Coverage by lateral growth from surviving seeds: how a film responds to a change

A silicon film 100 nm thick is melted by a laser pulse, except for a few crystalline seeds. They have an areal density n = 10⁸ cm⁻², which is one seed per square micrometre. Each seed grows sideways into the supercooled melt until the melt that remains nucleates by itself. The share of the film that the seeds have taken by then, and the size of their grains, depend on two quantities: the seed density n and the radius X that an unhindered grain reaches. Below, one condition at a time is changed. Each change is first judged by reasoning and then calculated.

The model and its conventions

The premises are these.

1. The seeds are points in the plane of the film, placed independently and uniformly at random.
2. They start to grow at the same moment, with the same constant speed v in every direction.
3. A grain stops where it meets another grain.
4. At time t the remaining melt nucleates everywhere, and lateral growth ends. Hence X = v t.
5. Each grain is a column through the full thickness. Change 5 replaces this premise.
6. The film is much wider than X, so that its edges do not count.

The coverage f is the fraction of the film area crystallised from seeds. The mean grain area A is the average over these grains, each counted once. The fine grains nucleated at time t are left out of A.

The speed v = 10 m/s and the growth time t = 50 ns are assumed values of the model. They give X = 500 nm. All results below are results of this model film.

The coverage

Take any point P of the film and the seed nearest to it, at distance r. Every point on the straight line from that seed to P also has this seed as its nearest one. The seed's grain therefore arrives first all along the line, and no other grain blocks it. It reaches P at time r/v. So P is crystallised from a seed exactly when at least one seed lies within the distance X.

Now put N seeds at random on an area N/n. One seed misses the disc of radius X around P with probability 1 − πnX²/N. All N seeds miss it with probability (1 − πnX²/N)^N. For a large film, N → ∞, this becomes exp(−πnX²). With the abbreviation

u = πnX²

the coverage is

f = 1 − exp(−u).

The number u is the total area of all discs of radius X, overlaps counted repeatedly, per unit area of film. The melt left for nucleation is the fraction exp(−u).

The mean grain area

No seed is swallowed by a neighbour, because all start together and grow equally fast. Each seed thus gives one grain. An area S holds on average nS seeds and fS of crystallised area, so

A = f/n = [1 − exp(−πnX²)]/n.

A second route confirms this. A point at distance r ≤ X from a chosen seed belongs to its grain if no other seed lies closer to that point, which has probability exp(−πnr²). Summing over rings of area 2πr dr gives

A = ∫₀^X 2πr exp(−πnr²) dr,

and the integral has the value just stated. For X → ∞ the coverage tends to 1 and A tends to 1/n. This is the mean grain area at full lateral coverage.

The starting point

For the film described, u = 0.785. The coverage is f = 0.544, and a fraction 0.456 of the area is left to nucleation. The mean grain area is A = 0.544 µm², while full coverage would give 1 µm². Since n is one per square micrometre, f and A in µm² have the same numerical value here. Once n changes, they part.

Change 1: twice as many seeds

Question. The pulse leaves two seeds per square micrometre instead of one. X stays the same. What happens to f and to A?

Reasoning. More seeds leave fewer points without a seed nearby, so f rises. It does not double, because some of the new discs fall on area that is already covered. The size follows without a new exponential. Regard the added seeds as a second random set, independent of the first and equally dense. It covers the fraction f of whatever the first set has left open. The new coverage is therefore f + (1 − f)f, which is f times the factor 2 − f.

The mean grain area falls, because neighbours are closer and stop each other sooner. It does not fall to one half, because the coverage in the numerator of f/n has grown.

Calculation. The exponent doubles to 1.57, and

f = 1 − exp(−2u) = 0.792.

The coverage has grown by the factor 1.46, equal to 2 − f with the old f. The mean grain area is now 0.396 µm², which is 0.728 times its old value. The added seeds buy coverage and cost grain size.

Change 2: twice the growth time

Question. The seed density returns to one per square micrometre, but the melt nucleates only after 2t. The speed v is unchanged. Is the gain in coverage smaller or larger than in change 1?

Reasoning. Doubling the time doubles X, and the area of each disc grows fourfold. The exponent becomes 4u, whereas twice the seeds gave 2u. The gain is larger. The melt left over is the fourth power of the old fraction, since exp(−4u) = [exp(−u)]⁴.

The mean grain area now rises. The number of grains is fixed, so A grows by the same factor as f. Its ceiling is 1/n, because f cannot exceed 1.

Calculation. With X = 1000 nm,

f = 1 − exp(−4u) = 0.957,

and A = 0.957 µm². The melt left to nucleation has shrunk from 0.456 to 0.0432 of the area.

The same coverage could be had with four times the seeds at the old X, since u contains n and X² as a product. The mean grain area would then be 0.239 µm², a quarter of the value reached by waiting. Coverage alone cannot tell the two cases apart; the grain area can.

Change 3: a quarter of the seeds

Question. Larger grains are wanted. At full coverage the mean area is 1/n, so the seed density is cut to one quarter in the hope of grains four times as large. X stays at its original value. Does the plan work?

Reasoning. The value 1/n holds for full coverage, and the film was not fully covered to begin with. Fewer seeds lower the coverage further. Each grain does gain room, since fewer neighbours stop it. But no grain can exceed the full disc πX², however distant its neighbours are. So A rises, and πX² limits the rise. Because A = f/n rises while n falls to a quarter, f must stay above a quarter of its old value.

Calculation. The exponent is u/4 = 0.196, and

f = 1 − exp(−u/4) = 0.178.

The mean grain area is 0.713 µm². That is 1.31 times the old value, not four times. The ceiling πX² is 0.785 µm². A fraction 0.822 of the film is now left to nucleation.

The seed density n is varied in the plot at fixed X = 500 nm, and the mean grain area A is shown with its two limits, 1/n and πX². With many seeds A follows 1/n, and with few it levels off at πX². Between the starting density and a quarter of it, A is already bending towards the full disc and rises much less than 1/n.

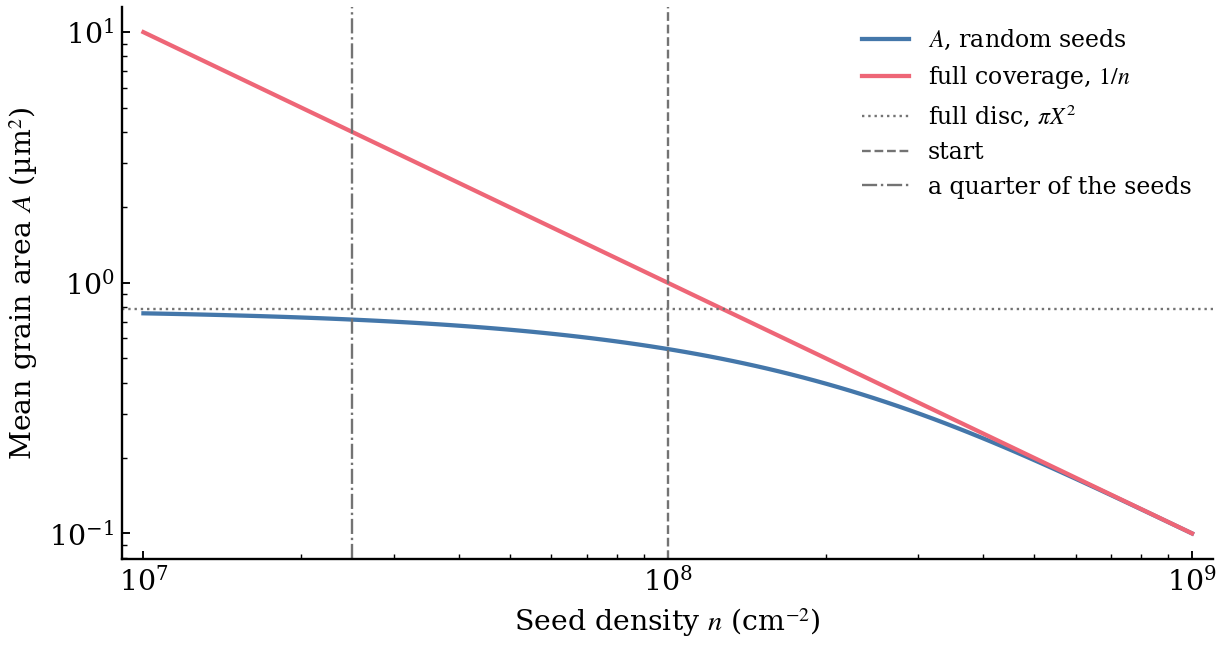

The remedy follows from u = πnX². To keep the coverage while n falls to a quarter, X must double. At unchanged speed the melt must stay free of nuclei for 100 ns. Then f returns to 0.544, and A is indeed four times its original value, 2.18 µm². In general, grains larger by a factor k at equal coverage need a growth time longer by √k.

Change 4: a square grid in place of random seeds

Question. The density is again one seed per square micrometre and X has its original value, but the seeds sit on a square grid. Does the order of the seeds matter if their number is the same?

Reasoning. Random placement puts some seeds close together, where their discs overlap, and leaves gaps elsewhere. On a grid with spacing a = 1/√n, discs with X ≤ a/2 do not overlap at all. Their areas simply add, and the coverage is u itself. Since 1 − exp(−u) is less than u for every positive u, the grid covers more.

Calculation. The spacing is 1000 nm, so X is just half of it and neighbouring discs touch. The coverage is

f = πnX² = π/4 = 0.785,

against 0.544 for random seeds. The mean grain area f/n rises by the same factor, 1.44.

How much longer would random seeds need to reach π/4? Setting 1 − exp(−πnX²) = π/4 gives

X = √[−ln(1 − π/4)/(πn)] = 700 nm,

which takes 1.40 times the original growth time.

The grid also completes the film after a finite time. The point farthest from all seeds is the centre of a grid square, at distance a/√2 = 707 nm. The last melt vanishes there after 70.7 ns. Random seeds would at that moment still leave the fraction exp(−π/2) = 0.208 uncovered, and they leave some melt at every finite X. The mean grain area at full coverage is 1/n in both cases, because it depends on the number of seeds and not on their places.

Change 5: a film twice as thick

Question. The thickness is doubled to 200 nm. The seeds are random again, and n and X keep their original values. Does the coverage change?

Reasoning. With columnar grains the answer is no. The thickness d does not appear in u, so f and A stay the same, and each grain merely doubles its volume.

Now replace the columns by a finer picture: the seeds are points on the bottom interface, and each grain grows as a hemisphere of radius X. At height z above the interface, the hemisphere has the smaller radius √(X² − z²). Upper layers are covered less than the bottom. A thicker film contains more of these upper layers, so the crystallised fraction of its volume falls. At height z the disc area is smaller by πz², which averages to πd²/3 over the film. As long as πnd² is small, the loss of coverage is proportional to this average and grows as d², so doubling d should make it about four times as large.

Calculation. The argument about the nearest seed holds in three dimensions too. A point at height z is reached if a seed lies within the horizontal distance √(X² − z²). For d ≤ X, the average over the height gives

f = 1 − exp(−πnX²) · (1/d) ∫₀^d exp(πnz²) dz.

Expanding the integrand to first order in πnz² gives the leading loss against the columnar value:

loss ≈ exp(−u) · πnd²/3.

The full integral gives f = 0.539 for 100 nm and f = 0.524 for 200 nm, against 0.544 for columns. The loss grows by the factor 4.12. At the top surface of the thicker film, the grain radius is 458 nm instead of 500 nm.

The crystallised volume per unit area, f d, still rises, by the factor 1.94. Fraction and volume thus respond with opposite signs.

Change 6: nucleation comes slightly earlier

Question. The film has its original thickness, seeds and columnar grains. The growth time shrinks to 0.9 of its value. How strongly does the coverage react, and would a film with better coverage react less?

Reasoning. A shorter time means a smaller X, so f falls. For small changes, X² changes by twice the relative change of t, and so does u. From df = exp(−u) du follows

df/f = S · dt/t, with S = 2u/[exp(u) − 1].

For small u the discs hardly overlap, and S tends to 2. As u grows, S falls, because [exp(u) − 1]/u = ∫₀¹ exp(us) ds increases with u. A well covered film is therefore less sensitive in relative terms.

Calculation. At the starting point S = 1.32. The linear estimate for the relative change of f is −0.132. The full formula, with u multiplied by the square of 0.9, gives f = 0.471 and a relative change of −0.135.

For the film of change 2, with twice the growth time, S is 0.284. The same relative cut in time changes its coverage by −0.0369 in relative terms. The longer growth time has raised the coverage and also made it less dependent on the moment of nucleation.

The responses side by side

Changes 1 to 4 and 6 use columnar grains. The entry for change 5 uses hemispheres, and its A is the cross-section averaged over the height.

Start: f = 0.544, A = 0.544 µm²
1. Twice the seeds: f = 0.792, A = 0.396 µm²
2. Twice the growth time: f = 0.957, A = 0.957 µm²
3. A quarter of the seeds: f = 0.178, A = 0.713 µm²
4. Square grid: f = 0.785, A = 0.785 µm²
5. Twice the thickness: f = 0.524, A = 0.524 µm²
6. Growth time times 0.9: f = 0.471, A = 0.471 µm²

For random seeds and columnar grains, two questions settle the sign of the response when only n or only X changes. Does the change raise or lower nX²? That decides the coverage. Does it alter the number of seeds? If not, the mean grain area follows the coverage in proportion. If it does, more seeds at fixed X mean smaller grains, and fewer seeds mean larger ones, up to the limit πX².